\section*{Hydroxyl in vitreous GeO$_2$: the square-root law beyond the dilute limit}

\subsection*{Problem}

Vitreous GeO$_2$ is annealed in moist oxygen until the reaction
\begin{equation}
\mathrm{H_2O} + \mathrm{Ge{-}O{-}Ge} \rightleftharpoons 2\,\mathrm{GeOH}
\label{eq:reaction}
\end{equation}
is in equilibrium. For dilute hydroxyl and an ideal vapour the hydroxyl concentration is
\begin{equation}
[\mathrm{OH}]_0 = \sqrt{K\,b_0\,p},
\label{eq:law}
\end{equation}
where $p$ is the partial pressure of water, $b_0$ the concentration of bridging oxygen atoms in the dry glass and $K$ an equilibrium constant. According to this law, fourfold water pressure doubles the hydroxyl content. Examine the assumption that the hydroxyl is dilute, using the model stated below.

\begin{enumerate}
\item[(a)] Derive the equilibrium condition without assuming diluteness.
\item[(b)] Recover Eq.~\eqref{eq:law} and identify where diluteness enters.
\item[(c)] Derive the first correction and the term that follows it.
\item[(d)] Find the corrected response to a fourfold pressure.
\item[(e)] Evaluate the correction for an anneal in moist oxygen.
\item[(f)] Find when the first correction exceeds a given tolerance.
\end{enumerate}

\subsection*{Model and conventions}

\begin{enumerate}
\item The glass contains a large number $N$ of germanium atoms in a fixed volume $V$ at temperature $T$. Each atom has four bonds to oxygen, so there are $M=4N$ bond ends. Of these, $n$ carry a hydroxyl group, and the rest are joined two by two through $B=(M-n)/2$ bridging oxygen atoms. All dissolved water is present as hydroxyl. The glass exchanges no O$_2$ with the gas, so the oxygen acts as a carrier.

\item The network rearranges during the anneal, so that the two hydroxyl groups formed from one molecule can separate. All ways of joining the remaining ends have equal weight. Each bridge carries a factor $1/M$, which expresses the premise that the chance of two given ends lying within reach of each other is inversely proportional to the size of the sample.

\item Replacing half a bridge by an isolated hydroxyl group costs a free energy $\varepsilon(T)$, which includes all constant factors per group and per bridge. Each pair of hydroxyl groups on the same germanium atom adds an energy $u$. Groups on different atoms do not interact.

\item The gas is ideal. With a standard pressure $p^\circ$, the chemical potential of water per molecule is $\mu=\mu^\circ(T)+k_BT\ln(p/p^\circ)$.
\end{enumerate}

Define the hydroxyl fraction, the concentration of bond ends and the pair factor by
\begin{equation}
\theta=\frac{n}{M},\qquad m=\frac{M}{V},\qquad t=\exp\left(-\frac{u}{k_BT}\right).
\end{equation}
Attraction means $u<0$ and $t>1$. The concentrations of hydroxyl and of bridges are
\begin{equation}
[\mathrm{OH}]=m\theta,\qquad b=b_0(1-\theta),\qquad b_0=\frac{m}{2}.
\label{eq:conc}
\end{equation}
The counting rests on fourfold coordination, so the formulas hold for a silica network under the same premises, with Si in place of Ge.

\subsection*{Solution}

\subsubsection*{(a) The equilibrium condition}

Apart from a factor independent of $n$, the partition function of the glass is
\begin{equation}
Z(n)=e^{-n\varepsilon/k_BT}\,W(n)\,\Omega(n),
\end{equation}
where $W$ counts the ways of forming the bridges and $\Omega$ is the weighted number of ways of placing the hydroxyl groups.

\emph{Bridges.} A set of $2B$ ends can be paired in $(2B)!/(2^BB!)$ ways. With the factor $1/M$ for each bridge and Stirling's formula,
\begin{equation}
W=\frac{(2B)!}{2^B\,B!\,M^B},\qquad
\ln W=\frac{M}{2}(1-\theta)\left[\ln(1-\theta)-1\right].
\end{equation}
Since $d\theta/dn=1/M$, it follows that
\begin{equation}
\frac{d\ln W}{dn}=-\frac12\ln(1-\theta).
\label{eq:dW}
\end{equation}

\emph{Hydroxyl groups.} An atom with $j$ hydroxyl groups has $\binom{4}{j}$ arrangements and $j(j-1)/2$ interacting pairs. Give each group a weight $\lambda$. The atoms then contribute independent factors, $\sum_n\Omega(n)\lambda^n=\xi^N$, with
\begin{equation}
\xi=\sum_{j=0}^{4}\binom{4}{j}t^{j(j-1)/2}\lambda^j
=1+4\lambda+6t\lambda^2+4t^3\lambda^3+t^6\lambda^4 .
\label{eq:xi}
\end{equation}
For large $N$ the terms $\Omega(n)\lambda^n$ peak at the mean value $n=N\lambda\,\xi'/\xi$, the prime denoting $d/d\lambda$. The position of the peak gives
\begin{equation}
\theta=\frac{\lambda\,\xi'}{4\xi}
=\frac{\lambda+3t\lambda^2+3t^3\lambda^3+t^6\lambda^4}{\xi},
\label{eq:theta}
\end{equation}
and the condition that the term is stationary there gives
\begin{equation}
\frac{d\ln\Omega}{dn}=-\ln\lambda .
\label{eq:dOmega}
\end{equation}

\emph{Exchange with the vapour.} By Eq.~\eqref{eq:reaction}, one water molecule raises $n$ by two. With the free energy $F=-k_BT\ln Z$ and Eqs.~\eqref{eq:dW} and \eqref{eq:dOmega}, equilibrium requires
\begin{equation}
\mu=2\frac{\partial F}{\partial n}
=2\varepsilon+k_BT\ln\left[\lambda^2(1-\theta)\right].
\label{eq:mu}
\end{equation}
Inserting the chemical potential of the ideal vapour yields
\begin{equation}
\lambda\sqrt{1-\theta}=s,\qquad
s\equiv\sqrt{\frac{\kappa p}{p^\circ}},\qquad
\kappa\equiv\exp\left(\frac{\mu^\circ-2\varepsilon}{k_BT}\right).
\label{eq:eq}
\end{equation}
Equations~\eqref{eq:theta} and \eqref{eq:eq} determine $\theta$ as a function of pressure. Their solution is called the full solution below.

\emph{Choice of branch.} Let $\sigma^2$ be the variance of $j$ under the weights in Eq.~\eqref{eq:xi}, whose mean is $4\theta$. Differentiating Eq.~\eqref{eq:theta} gives $\lambda\,d\theta/d\lambda=\sigma^2/4$. Because $j^2\le4j$, the variance obeys $\sigma^2\le16\theta(1-\theta)$, and therefore
\begin{equation}
\frac{d\ln s}{d\ln\lambda}=1-\frac{\sigma^2}{8(1-\theta)}\ge1-2\theta .
\end{equation}
Both $\theta$ and $s$ thus rise with $\lambda$ while $\theta<1/2$, and $\theta(s)$ is single-valued in that range. We take the glass to lie on this branch, which starts from the dry state.

\subsubsection*{(b) Where diluteness enters}

Diluteness is the limit $\lambda\to0$ at fixed $t$, and it is used in two places. In Eq.~\eqref{eq:theta} it replaces the right-hand side by $\lambda$. This step discards the competition of hydroxyl groups for the same bond end, together with all atoms that carry more than one group, so that $u$ drops out. In Eq.~\eqref{eq:eq} it replaces $\sqrt{1-\theta}$ by $1$, which discards the dependence of the pairing factor per bridge on the number of ends still available.

The two replacements give $\theta=s$. With Eq.~\eqref{eq:conc},
\begin{equation}
[\mathrm{OH}]_0=ms=\sqrt{K\,b_0\,p},\qquad K=\frac{2m\kappa}{p^\circ},
\label{eq:K}
\end{equation}
which is Eq.~\eqref{eq:law}. The exponent $1/2$ comes from the factor two in Eq.~\eqref{eq:mu}. The quantity $s=[\mathrm{OH}]_0/(2b_0)$ is the hydroxyl fraction predicted by the dilute law, and it serves as the expansion parameter.

\subsubsection*{(c) The first correction}

Both replacements in (b) make a relative error of first order in $s$, so both must be undone together. From $1/\xi=1-4\lambda+(16-6t)\lambda^2+O(\lambda^3)$, Eq.~\eqref{eq:theta} becomes
\begin{equation}
\theta=\lambda+(3t-4)\lambda^2+(3t^3-18t+16)\lambda^3+O(\lambda^4).
\label{eq:thetaseries}
\end{equation}
Write the required expansion as
\begin{equation}
\theta=s\left[1-As+Ds^2+O(s^3)\right].
\label{eq:series}
\end{equation}
Equation~\eqref{eq:eq} then gives
\begin{equation}
\lambda=s\left(1+\frac{\theta}{2}+\frac{3\theta^2}{8}+\dots\right)
=s+\frac{s^2}{2}+\left(\frac38-\frac{A}{2}\right)s^3+O(s^4).
\end{equation}
To this order $\lambda^2=s^2+s^3$ and $\lambda^3=s^3$. Substitute into Eq.~\eqref{eq:thetaseries} and compare the coefficients of $s^2$ and $s^3$:
\begin{equation}
-A=\frac12+(3t-4),\qquad
D=\frac38-\frac{A}{2}+(3t-4)+(3t^3-18t+16).
\end{equation}
Hence
\begin{equation}
A=\frac12+3(1-t),\qquad D=3t^3-\frac{27}{2}\,t+\frac{85}{8}.
\label{eq:AD}
\end{equation}
The relative departure from the dilute law is
\begin{equation}
\delta\equiv\frac{[\mathrm{OH}]}{[\mathrm{OH}]_0}-1=-As+Ds^2+O(s^3).
\label{eq:delta}
\end{equation}
Since $ms^2=Kp/2$, the first correction to the concentration is linear in the pressure:
\begin{equation}
\boxed{[\mathrm{OH}]=\sqrt{K\,b_0\,p}-\left[\frac14+\frac32(1-t)\right]Kp+O(p^{3/2}).}
\label{eq:result}
\end{equation}

\emph{The term $1/2$ in $A$.} Without interaction, $t=1$, the polynomial is $\xi=(1+\lambda)^4$ and $\lambda=\theta/(1-\theta)$. Equation~\eqref{eq:eq} reduces to $\theta^2/(1-\theta)=s^2$, or $[\mathrm{OH}]^2=Kbp$. This is the mass-action law with the actual bridge concentration $b$ in place of $b_0$, so the term $1/2$ describes the consumption of bridges. The positive root of the quadratic is
\begin{equation}
\theta=s\left(\sqrt{1+\frac{s^2}{4}}-\frac{s}{2}\right)
=s\left(1-\frac{s}{2}+\frac{s^2}{8}+\dots\right),
\label{eq:ideal}
\end{equation}
in agreement with Eq.~\eqref{eq:AD} at $t=1$.

\emph{The term $3(1-t)$ in $A$.} The fraction of all hydroxyl groups that sit on atoms carrying two of them is $12t\lambda^2/(4\theta\xi)=3ts+O(s^2)$. Without interaction this fraction is $3s$. The excess, $3(t-1)s$, equals the interaction part of $\delta$ at first order.

The two parts cancel at $t=7/6$, that is, at
\begin{equation}
u_c=-k_BT\ln\frac76 .
\label{eq:uc}
\end{equation}
For $u>u_c$ the first correction lowers the hydroxyl content, and for $u<u_c$ it raises it. At $u=u_c$ the departure starts at second order, with $D=-13/36$.

\subsubsection*{(d) Fourfold pressure}

Replacing $p$ by $4p$ replaces $s$ by $2s$. With $s$ evaluated at the lower pressure, Eq.~\eqref{eq:series} gives the ratio of the two hydroxyl contents as
\begin{equation}
\begin{aligned}
R&=2\,\frac{1-2As+4Ds^2+\dots}{1-As+Ds^2+\dots}\\
&=2\left[1-As+(3D-A^2)s^2+O(s^3)\right].
\end{aligned}
\label{eq:R}
\end{equation}
To first order, the relative departure of $R$ from $2$ equals $\delta$ at the lower pressure. The local slope of a double-logarithmic plot of content against pressure is
\begin{equation}
\nu=\frac{d\ln[\mathrm{OH}]}{d\ln p}=\frac12\,\frac{d\ln\theta}{d\ln s}
=\frac12\left[1-As+O(s^2)\right].
\label{eq:nu}
\end{equation}
Doubling of the content and the slope $1/2$ are therefore the limits of $R$ and $\nu$ as $p\to0$.

\subsubsection*{(e) Size of the correction in moist oxygen}

Take an anneal at $T=800$~K and a total pressure of $100$~kPa. The water partial pressure is raised from $p_1=10$~kPa to $p_2=4p_1=40$~kPa, and the standard pressure is $p^\circ=100$~kPa.

The model glass has three assumed parameters: a germanium concentration $N/V=2 \times 10^{22}$~cm$^{-3}$, a constant $\kappa=10^{-5}$ at the annealing temperature, and the pair energy. For the last we assume in turn a repulsion $u=0.1$~eV, no interaction, and an attraction $u=-0.1$~eV. All the following numbers belong to this model glass.

Equations~\eqref{eq:conc} and \eqref{eq:K} give $b_0=4.00 \times 10^{22}$~cm$^{-3}$ and $K=1.60 \times 10^{16}$~cm$^{-3}$\,kPa$^{-1}$. The expansion parameter is $s_1=0.00100$ at $p_1$ and $s_2=0.00200$ at $p_2$. The dilute law predicts
\begin{equation}
[\mathrm{OH}]_0(p_1)=8.00 \times 10^{19}\ \mathrm{cm^{-3}},\qquad
[\mathrm{OH}]_0(p_2)=1.60 \times 10^{20}\ \mathrm{cm^{-3}}.
\end{equation}
With $k_BT=68.9$~meV, the first correction changes sign at $u_c=-10.6$~meV.

In the table, the first-order entries come from Eqs.~\eqref{eq:delta}, \eqref{eq:R} and \eqref{eq:nu}. The full entries come from solving Eq.~\eqref{eq:eq} numerically for $\lambda$ and inserting the root into Eq.~\eqref{eq:theta}.

\begin{center}
\begin{tabular}{lrrr}
\hline
 & Repulsion & No interaction & Attraction\\
\hline
$t$ & $0.234$ & $1$ & $4.27$\\
$A$ & $2.80$ & $1/2$ & $-9.30$\\
$D$ & $7.50$ & $1/8$ & $186$\\
$\delta(p_1)$ in \%, first order & $-0.280$ & $-0.050$ & $0.930$\\
$\delta(p_1)$ in \%, full & $-0.279$ & $-0.050$ & $0.949$\\
$\delta(p_2)$ in \%, first order & $-0.559$ & $-0.100$ & $1.859$\\
$\delta(p_2)$ in \%, full & $-0.556$ & $-0.100$ & $1.938$\\
$R$, first order & $1.9944$ & $1.9990$ & $2.0186$\\
$R$, full & $1.9944$ & $1.9990$ & $2.0196$\\
$\nu(p_1)$, first order & $0.4986$ & $0.4998$ & $0.5046$\\
\hline
\end{tabular}
\end{center}

In all six combinations of pressure and pair energy, the full departure differs from the first-order term by less than one twentieth of that term. For attraction at $p_2$ the difference is $0.079$ percentage points, of which the term $Ds_2^2$ accounts for $0.074$. For both nonzero pair energies the interaction part of $A$ is larger in magnitude than the part due to bridge consumption. Replacing $b_0$ by $b$ in Eq.~\eqref{eq:law} would therefore capture less than half of the first correction for the assumed repulsion, and would give the wrong sign for the assumed attraction.

\subsubsection*{(f) Tolerance}

Require $|A|s\le\eta$, with $\eta=1$\,\%. Since $t>0$, Eq.~\eqref{eq:AD} gives $A<7/2$ for every pair energy. At $p_2$ the first correction can thus lower the content by at most $7s_2/2=0.70$\,\%, which is within the tolerance for a repulsion of any strength.

For attraction, $-A$ grows without bound as $t$ increases. Setting $(3t-7/2)s_2=\eta$ shows that the tolerance is exceeded at $p_2$ when $u$ lies below
\begin{equation}
u_\eta=-k_BT\ln\left(\frac76+\frac{\eta}{3s_2}\right)=-71.8\ \mathrm{meV}.
\end{equation}
At a fixed pair energy with $A\neq0$, the first correction reaches the tolerance at
\begin{equation}
p_\eta=\frac{p^\circ}{\kappa}\left(\frac{\eta}{A}\right)^2 .
\end{equation}
For the assumed attraction, $p_\eta=11.6$~kPa, which lies between $p_1$ and $p_2$. For the assumed repulsion and for no interaction, $p_\eta$ exceeds the total pressure, so in these two cases the first correction stays within the tolerance at every composition of the moist oxygen.

The full departure $\delta$ and its first-order term $-As$ are compared in the figure as functions of the water pressure, for $u=-0.1$~eV and $u=0.1$~eV at $T=800$~K and $\kappa=10^{-5}$, with the full result for $u=0$ added. For attraction the first-order term reaches the tolerance at $p_\eta=11.6$~kPa, and the full solution lies above it by an amount that grows with pressure. For repulsion the two curves nearly coincide and, like the curve without interaction, stay between $-\eta$ and zero up to the total pressure.

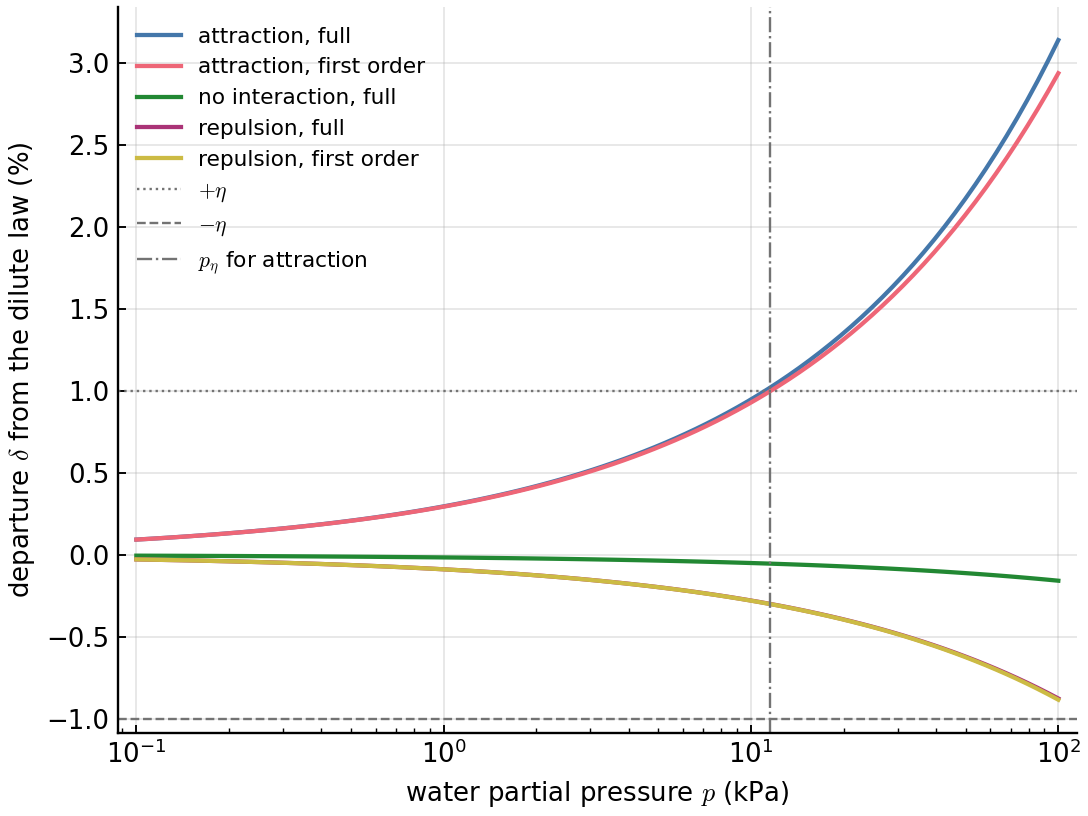

